Static exchange and the moving Stoner pairs: fcc Ni at the zone boundary

The assumption I want to isolate is this: the force-theorem magnon and its renormalised version both use the Kohn–Sham response at zero frequency, although a magnon has a finite frequency. I keep the exchange-correlation kernel adiabatic and ask what the frequency dependence of χ0 itself does.

Conventions. There is one moment per atom and no spin–orbit coupling. m is the number of majority minus minority electrons per atom, Δ is the exchange splitting, and w = ħω. The Kohn–Sham Hamiltonian is ε − (Δ/2)σz. A transverse field b enters as −(b/2)σx, so b is itself a splitting, and the transverse moment is χ0 b. Rotating the whole exchange field by a small angle rotates the moment with it, hence χ0(q=0, w=0) = m/Δ. The kernel must then be I = Δ/m.

1. The two static energies

Tilt the exchange field by a small angle θ into a conical spiral of wavevector q. The shortened z component costs mΔθ²/4 per atom. The transverse component b = Δθ gains χ0(q)Δ²θ²/4. With J(q) = Δχ0(q)Δ/4 the band-energy change is

δE_band = θ²[J(0) − J(q)].

The force theorem takes the moment to tilt by the same θ as the field. Such a cone removes mθ²/2 from m, and one magnon removes 2 from the crystal total, so it counts mθ²/4 magnons per atom. The force-theorem energy per magnon is

E0(q) = Δ²[χ0(0) − χ0(q)]/m.

In δE_band, θ is the angle of the field. If I fix the angle of the moment instead, I need the interacting inverse response 1/χ = 1/χ0 − I. The energy per atom is m²θ²/(4χ), and per magnon

E(q) = m/χ0(q) − Δ = E0/(1 − E0/Δ).

The last step uses χ0(q) = (m/Δ)(1 − E0/Δ).

2. Where the assumption enters

The magnon of the adiabatic kernel is a pole of χ(q,w), that is, a root of

m/χ0(q,w) = Δ.

At q = 0 every spin flip costs Δ, so m/χ0(0,w) = Δ − w. The inverse response is linear in w with slope −1. If I carry this slope over to finite q,

m/χ0(q,w) → m/χ0(q,0) − w,

the root is w = E(q). This replacement is the assumption: χ0 is computed at w = 0, and its frequency dependence is borrowed from q = 0.

To see what it ignores, I take full majority bands. Each empty minority state p then pairs with an occupied majority state p − q, at the cost Δ + d, where d = ε(p) − ε(p−q). With ⟨…⟩ the average over the empty minority states,

χ0(q,w) = m⟨1/(Δ + d − w)⟩.

If all pairs at a given q had the same d, the slope would be −1 and E(q) would be the pole. The assumption therefore neglects the effect of the spread of the pair energies on the slope, while χ0(q,0) still contains the spread.

The sign of the error follows without expansion. Below the lowest pair energy, the slope of m/χ0(q,w) is −⟨u⁻²⟩/⟨u⁻¹⟩² with u = Δ + d − w. By the Cauchy–Schwarz inequality this is at most −1. For E(q) > 0, a pole between zero and the lowest pair energy therefore cannot lie above E(q).

3. The first correction

Let d̄ be the mean of d and σ² its variance. For y = Δ + d̄ − w, expansion to second order in d − d̄ gives

1/⟨1/(Δ + d − w)⟩ = y − σ²/y.

At w = 0 this yields the static energy

E = d̄ − σ²/(Δ + d̄).

At the pole the same expression equals Δ, so y = Δ + σ²/Δ and

w = d̄ − σ²/Δ.

The difference is the correction I was after:

δ = w − E = −σ² d̄ / [Δ(Δ + d̄)].

It is first order in the variance but is not an expansion in w/Δ.

Two limits place it. For Δ large at fixed bands, E − E0 tends to d̄²/Δ, while δ tends to −σ²d̄/Δ². The renormalisation thus repairs the 1/Δ term, and the frequency dependence enters one order later. For small q and an inversion-symmetric set of empty states, the term of d linear in q averages to zero. Both d̄ and σ² are then of order q², and δ is of order q⁴. The stiffness D is untouched, just as it is by the step from E0 to E.

4. Size for a nickel model at X

The moment of fcc Ni is 0.57 μB per atom (compiled value, Ekholm 2018). I read it as a pure spin moment with g = 2, so m = 0.570. The rest is a model: five equal, uncoupled bands with full majority states, an assumed splitting Δ = 0.6 eV and an assumed nearest-neighbour parameter τ = 0.05 eV in

ε = 4τ(cos x cos y + cos y cos z + cos z cos x),

where x, y, z are the components of k times a/2, and a is the cubic lattice constant. I assume that the minority holes fill a sphere of radius K around the band top at Γ. The zone has volume 4π³ in these units and each band holds m/5 holes, so

K = (3π²m/5)^(1/3) = 1.50.

The sphere reaches at most 4τK² = 0.450 eV below the band top. This is less than Δ, so the full majority bands are consistent with the pocket.

At X, q = (0, 0, 2π/a) reverses the sign of cos z. Hence

d = 8τ cos z (cos x + cos y),

which is positive throughout the sphere because K < π/2. Each product of cosines is a sum of plane waves, and the sphere average of a plane wave of wavevector length g is F(gK), with F(s) = 3(sin s − s cos s)/s³. This gives

d̄ = 16τ F(K√2)
⟨d²⟩ = 32τ²[1 + 2F(K√2) + 2F(K√4) + 2F(K√6) + F(K√8)]
σ² = ⟨d²⟩ − d̄².

The values are d̄ = 0.493 eV and σ = 0.140 eV. For the magnon energies I average 1/(Δ + d − w) over the sphere numerically, without expanding in the spread:

force theorem, E0: 265 meV
renormalised static, E: 474 meV
pole with χ0(q,w): 457 meV

The first correction predicts δ = −15 meV. The numerical pole lies 17 meV below E. Relative to the pole, the static assumption makes the renormalised energy too high by 3.7 percent. The force theorem puts it too low by 42 percent.

So in this model the two approximations separate clearly at X. Confusing the angle of the field with the angle of the moment costs 209 meV, which is 12 times the cost of freezing χ0 at zero frequency. The reason is visible in the two expressions: the first error is driven by the mean pair shift d̄, the second needs a spread σ around it. These sizes belong to the assumed Δ, τ and spherical pocket; the nickel input is the moment and the fcc geometry.

The magnon energy at X is plotted against the splitting Δ, with τ = 0.05 eV and m = 0.570 held fixed, using the second-order expressions for E and the pole and E0 = E/(1 + E/Δ) for the force theorem. The static energy E stays close above the pole and merges with it as Δ grows, while the force theorem remains visibly too low even at the largest splitting shown.

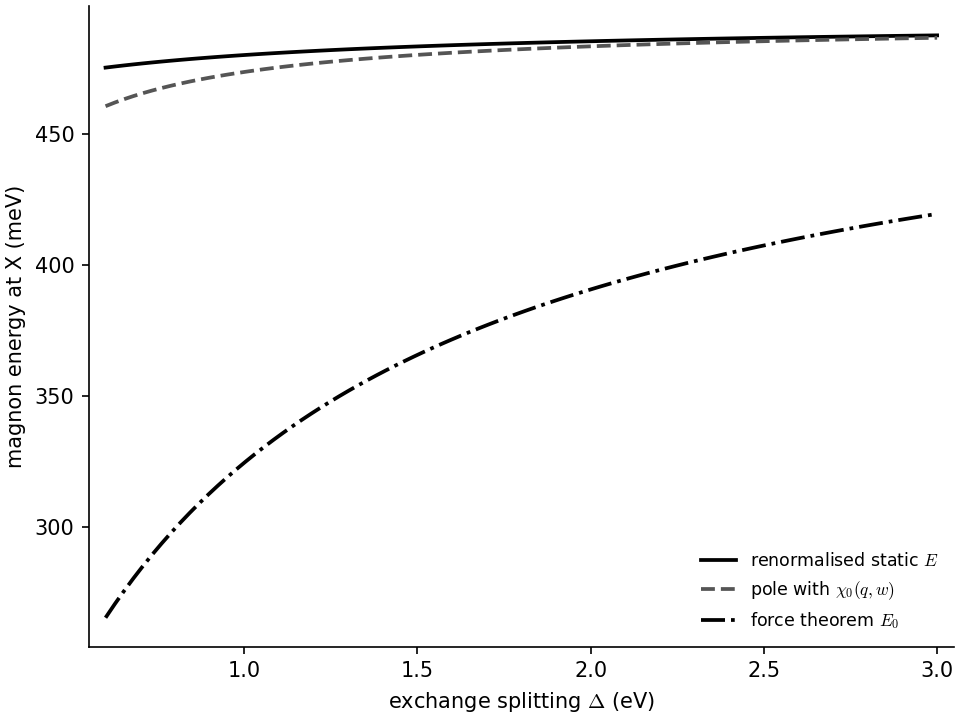

